# Inclination of semipolar planes from the c plane of a wurtzite nitride

## Problem

A wurtzite nitride has the hexagonal lattice parameters $a$ and $c$. A crystal plane carries the four indices $(h\,k\,i\,l)$.

1. Find the angle $\theta$ between this plane and the basal plane $(0\,0\,0\,1)$.
2. Show how $\theta$ behaves for polar, semipolar and nonpolar planes, and which planes share one value.
3. Confirm the result by a construction that uses intercepts.
4. Find the first-order change of $\theta$ when $a$ and $c$ change.
5. Find the height of a ridge bounded by $(1\,0\,\bar1\,1)$ and $(\bar1\,0\,1\,1)$.
6. Evaluate the results for the $(1\,0\,\bar1\,1)$ facet of a model crystal of the GaN type.

**Result to be derived.** For $l\neq 0$,

$$\tan\theta=\frac{2c\,\sqrt{h^2+hk+k^2}}{\sqrt3\,a\,|l|},\qquad 0\le\theta<\frac{\pi}{2},$$

and $\theta=\pi/2$ for $l=0$.

## 1. Premises and conventions

**Lattice.** The Bravais lattice of wurtzite is hexagonal. Two basal vectors $\mathbf a_1$ and $\mathbf a_2$ have equal length $a$ and enclose the angle $2\pi/3$. The third vector $\mathbf c$ has length $c$ and is perpendicular to both. A redundant basal vector is defined by

$$\mathbf a_3=-(\mathbf a_1+\mathbf a_2).$$

**Cartesian axes.** Let $x$ point along $\mathbf a_1$ and $z$ along $\mathbf c$. Then

$$\mathbf a_1=a\,(1,0,0),\qquad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right),\qquad \mathbf c=c\,(0,0,1),$$

and the definition of $\mathbf a_3$ gives

$$\mathbf a_3=a\left(-\tfrac12,-\tfrac{\sqrt3}{2},0\right).$$

**Indices.** The plane $(h\,k\,i\,l)$ is parallel to a plane that cuts the axes at the points $\mathbf a_1/h$, $\mathbf a_2/k$, $\mathbf a_3/i$ and $\mathbf c/l$. A zero index means that the plane is parallel to that axis. The indices are integers, and $h$, $k$, $l$ are not all zero. A bar over an index denotes a minus sign.

**Angle.** The angle between two planes is the smaller angle between them, so $0\le\theta\le\pi/2$. This choice is the reason for $|l|$ in the result: the planes $(h\,k\,i\,l)$ and $(h\,k\,i\,\bar l)$ have the same inclination.

The positions of the metal and nitrogen atoms within the unit cell do not enter, because the indices refer to the lattice vectors.

## 2. The normal vector

A plane that does not pass through the origin can be written as

$$\mathbf g\cdot\mathbf r=1,$$

where $\mathbf g$ is perpendicular to the plane. If $h\neq0$, the point $\mathbf a_1/h$ lies on it, so $\mathbf g\cdot\mathbf a_1/h=1$ and hence $\mathbf g\cdot\mathbf a_1=h$. If $h=0$, the plane is parallel to $\mathbf a_1$, so $\mathbf g\cdot\mathbf a_1=0=h$. The same relation therefore covers both cases. Applying this argument to the other two independent axes gives

$$\mathbf g\cdot\mathbf a_1=h,\qquad \mathbf g\cdot\mathbf a_2=k,\qquad \mathbf g\cdot\mathbf c=l.$$

**The fourth index.** The argument applied to $\mathbf a_3$ gives $\mathbf g\cdot\mathbf a_3=i$. With the definition of $\mathbf a_3$,

$$i=-\mathbf g\cdot\mathbf a_1-\mathbf g\cdot\mathbf a_2=-(h+k).$$

The index $i$ is thus fixed by $h$ and $k$.

**Solving for the components.** Write $\mathbf g=(g_x,g_y,g_z)$. The first condition reads $a g_x=h$, so

$$g_x=\frac{h}{a}.$$

The second condition reads

$$-\frac{a}{2}g_x+\frac{\sqrt3\,a}{2}g_y=k.$$

Inserting $g_x$ gives $\sqrt3\,a\,g_y/2=k+h/2$, and therefore

$$g_y=\frac{h+2k}{\sqrt3\,a}.$$

The third condition reads $c\,g_z=l$, so

$$g_z=\frac{l}{c}.$$

**Basal part of the normal.** Let $g_\perp=\sqrt{g_x^2+g_y^2}$ be the length of the part of $\mathbf g$ that lies in the basal plane. Then

$$g_\perp^2=\frac{h^2}{a^2}+\frac{(h+2k)^2}{3a^2}
=\frac{3h^2+h^2+4hk+4k^2}{3a^2}
=\frac{4\,(h^2+hk+k^2)}{3a^2}.$$

With the abbreviation

$$S=h^2+hk+k^2,$$

this becomes

$$g_\perp=\frac{2\sqrt S}{\sqrt3\,a}.$$

The root is real, because $S=(h+k/2)^2+3k^2/4\ge0$. Equality holds if and only if $h=k=0$.

## 3. The angle

Suppose first that the plane is not parallel to the basal plane. The two planes then meet in a line. In a section perpendicular to this line, each plane appears as a straight trace, and its normal is that trace turned by a right angle. Turning both traces by the same right angle preserves the angle between them. The angle between the planes therefore equals the smaller angle between their normal lines. If the planes are parallel, both angles are zero.

The normal of the basal plane is the $z$ axis. Hence

$$\cos\theta=\frac{|g_z|}{\sqrt{g_\perp^2+g_z^2}},\qquad
\sin\theta=\frac{g_\perp}{\sqrt{g_\perp^2+g_z^2}}.$$

Inserting the components gives

$$\cos\theta=\frac{|l|/c}{\sqrt{\dfrac{4S}{3a^2}+\dfrac{l^2}{c^2}}}.$$

This expression holds for every permitted set of indices, including $l=0$. For $l\ne0$ the cosine is not zero, and division of the sine by the cosine gives

$$\tan\theta=\frac{g_\perp}{|g_z|}=\frac{2\sqrt S}{\sqrt3\,a}\,\frac{c}{|l|}
=\frac{2c\,\sqrt{h^2+hk+k^2}}{\sqrt3\,a\,|l|}.$$

This is the stated result.

## 4. Polar, semipolar and nonpolar planes

The spontaneous polarisation $\mathbf P$ of wurtzite is parallel to the $c$ axis, because a vector along any other direction would not be preserved by the rotational symmetry about $c$. Its component along the normal of a plane has the magnitude $|\mathbf P|\cos\theta$. The three classes of planes follow.

| Class | Indices | Inclination | Magnitude of normal component |
|---|---|---|---|
| polar | $h=k=0$, $l\ne0$ | $\theta=0$ | $\lvert\mathbf P\rvert$ |
| semipolar | $S>0$, $l\neq0$ | $0<\theta<\pi/2$ | $\lvert\mathbf P\rvert\cos\theta$ |
| nonpolar | $S>0$, $l=0$ | $\theta=\pi/2$ | $0$ |

**Approach to the nonpolar limit.** Take the sequence $(m\,0\,\bar m\,1)$ with $m=1,2,3,\dots$. Here $S=m^2$, so

$$\tan\theta_m=\frac{2c\,m}{\sqrt3\,a}.$$

The right-hand side grows without bound, and $\theta_m\to\pi/2$. This agrees with the value that the cosine formula gives directly for $l=0$.

**Planes with the same inclination.** From $i=-(h+k)$,

$$h^2+k^2+i^2=2h^2+2hk+2k^2=2S.$$

Hence $S=(h^2+k^2+i^2)/2$. This form is unchanged when $h$, $k$ and $i$ are permuted, and when all three change sign. At fixed $|l|$ the inclination is unchanged as well. In particular, the six planes

$$(1\,0\,\bar1\,1),\ (0\,1\,\bar1\,1),\ (\bar1\,1\,0\,1),\ (\bar1\,0\,1\,1),\ (0\,\bar1\,1\,1),\ (1\,\bar1\,0\,1)$$

all have $S=1$ and $l=1$, and so they share one value of $\theta$.

**Common factors.** Multiplying all indices by a nonzero integer $n$ multiplies both $\sqrt S$ and $|l|$ by $|n|$. The ratio, and with it $\theta$, stays the same. This is consistent with the fact that $\mathbf g$ and $n\mathbf g$ are parallel.

## 5. Confirmation by intercepts

For $(1\,0\,\bar1\,1)$ the angle can be found without the normal vector. The plane passes through the points

$$A=\mathbf a_1,\qquad B=-\mathbf a_3=\mathbf a_1+\mathbf a_2,\qquad C=\mathbf c.$$

The first and third follow from $h=1$ and $l=1$. The second follows from $i=-1$.

Let $O$ be the origin. The points $O$, $A$ and $B$ lie in the basal plane, and

$$|OA|=a,\qquad |AB|=|\mathbf a_2|=a,$$

$$|OB|^2=|\mathbf a_1+\mathbf a_2|^2=a^2+a^2+2a^2\cos\frac{2\pi}{3}=a^2.$$

The triangle $OAB$ is therefore equilateral. Its side $AB$ is the line in which the inclined plane meets the basal plane. Let $F$ be the midpoint of $AB$. Then $OF$ is an altitude of the triangle, with

$$|OF|=\frac{\sqrt3}{2}\,a.$$

The segment $OF$ is perpendicular to $AB$. The segment $CF$ is also perpendicular to $AB$, because $\overrightarrow{CF}=\overrightarrow{OF}-\mathbf c$ and both terms are perpendicular to $AB$. The angle at $F$ between $OF$ and $CF$ is thus the angle between the two planes. The triangle $OFC$ has a right angle at $O$, so

$$\tan\theta=\frac{|OC|}{|OF|}=\frac{c}{\sqrt3\,a/2}=\frac{2c}{\sqrt3\,a}.$$

The general formula with $S=1$ and $|l|=1$ gives the same expression.

## 6. Change of the angle with the lattice parameters

Let the lattice remain hexagonal while $a$ and $c$ change, and let the indices of the plane stay fixed. Define the axial ratio and a constant of the plane by

$$\rho=\frac ca,\qquad \kappa=\frac{2\sqrt S}{\sqrt3\,|l|}.$$

For a semipolar plane, $\theta=\arctan(\kappa\rho)$. Differentiation gives

$$\frac{d\theta}{d\rho}=\frac{\kappa}{1+\kappa^2\rho^2}.$$

Since $\kappa\rho=\tan\theta$ and $1+\tan^2\theta=1/\cos^2\theta$,

$$\frac{d\theta}{d\rho}=\frac{\tan\theta\,\cos^2\theta}{\rho}=\frac{\sin\theta\cos\theta}{\rho}=\frac{\sin2\theta}{2\rho}.$$

The logarithmic derivative of $\rho=c/a$ is $d\rho/\rho=dc/c-da/a$. Therefore

$$d\theta=\frac{\sin 2\theta}{2}\left(\frac{dc}{c}-\frac{da}{a}\right),$$

with $d\theta$ in radians. Two consequences follow:

- If $a$ and $c$ change by the same factor, $\rho$ is constant and the inclination does not change.
- For a given relative change of $\rho$, the first-order change of $\theta$ is largest at $\theta=\pi/4$, where $\sin2\theta=1$.

## 7. Height of a ridge with two inclined facets

Consider a straight ridge on a $(0\,0\,0\,1)$ surface. Its sides are the planes $(1\,0\,\bar1\,1)$ and $(\bar1\,0\,1\,1)$, and they meet at the top. The width of its base is $w$.

The normals of the two sides follow from Section 2:

$$\mathbf g_{+}=\left(\frac1a,\frac1{\sqrt3\,a},\frac1c\right),\qquad
\mathbf g_{-}=\left(-\frac1a,-\frac1{\sqrt3\,a},\frac1c\right).$$

Their basal parts are opposite, and their $z$ components are equal. Both satisfy $\mathbf g_\pm\cdot\mathbf a_2=0$, because $k=0$ for both planes. The ridge therefore runs along $\mathbf a_2$. A section perpendicular to $\mathbf a_2$ is an isosceles triangle with the base $w$ and the angle $\theta$ at each end of the base. Half of this triangle is right-angled, with the legs $w/2$ and $H$. The height is

$$H=\frac w2\tan\theta=\frac{w\,c}{\sqrt3\,a}.$$

## 8. Numerical illustration: the $(1\,0\,\bar1\,1)$ facet

The model crystal is a wurtzite nitride of the GaN type with the assumed lattice parameters $a=$ 3.2 Å and $c=$ 5.2 Å. The numbers below belong to this model. Its axial ratio is $\rho=$ 1.625.

**Indices.** For $(1\,0\,\bar1\,1)$, $h=1$, $k=0$ and $l=1$. The fourth index is $i=-(1+0)=-1$, as required, and $S=1$.

**Components of the normal.**

- Basal part: $g_\perp=2/(\sqrt3\,a)=$ 0.3608 Å⁻¹.
- Part along $c$: $g_z=1/c=$ 0.1923 Å⁻¹.

**Inclination.** The ratio of these parts is

$\tan\theta=2c/(\sqrt3\,a)=$ 1.876,

which gives

$\theta=$ **61.9°**.

The cosine formula gives $\cos\theta=$ 0.4703 and leads to the same angle. The normal component of a polarisation along $c$ is this fraction of its full magnitude.

$\sqrt S/|l|$, the ratio through which the indices enter the inclination, is varied in the plot of $\theta$, with $a=$ 3.2 Å and $c=$ 5.2 Å held fixed. The angle rises steeply from the polar value $\theta=0$, passes through the marked $(1\,0\,\bar1\,1)$ facet and then flattens towards the nonpolar limit.

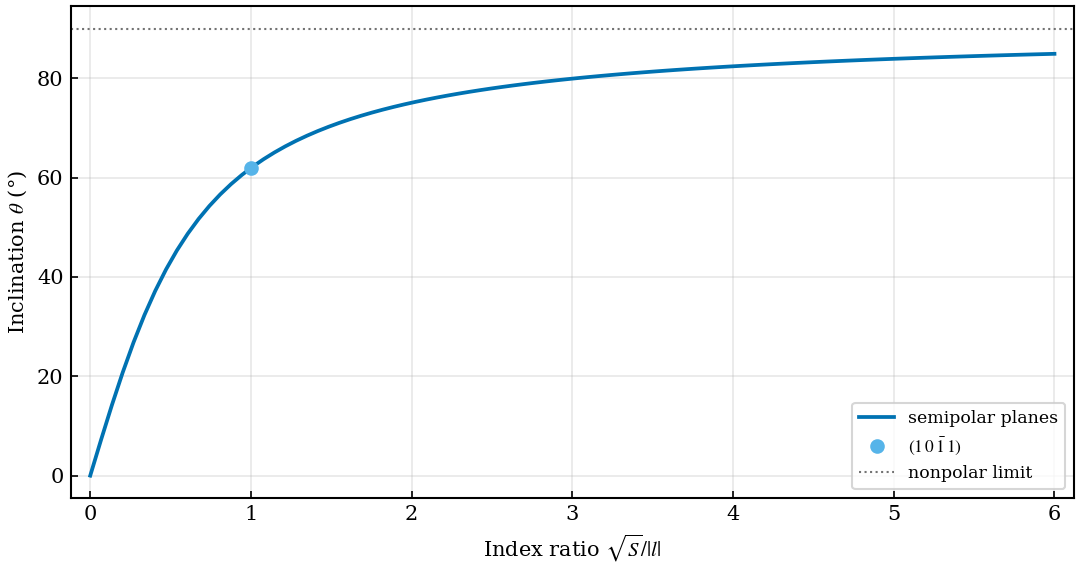

**Change of the axial ratio.** Let $\rho$ increase by 1 %. The first-order formula gives an increase of $\theta$ by 0.238°. Evaluating the arctangent at the old and the new ratio gives 0.236°.

**Ridge.** For a base width $w=$ 2000 nm, the two facets meet at the height $H=$ 1880 nm above the base.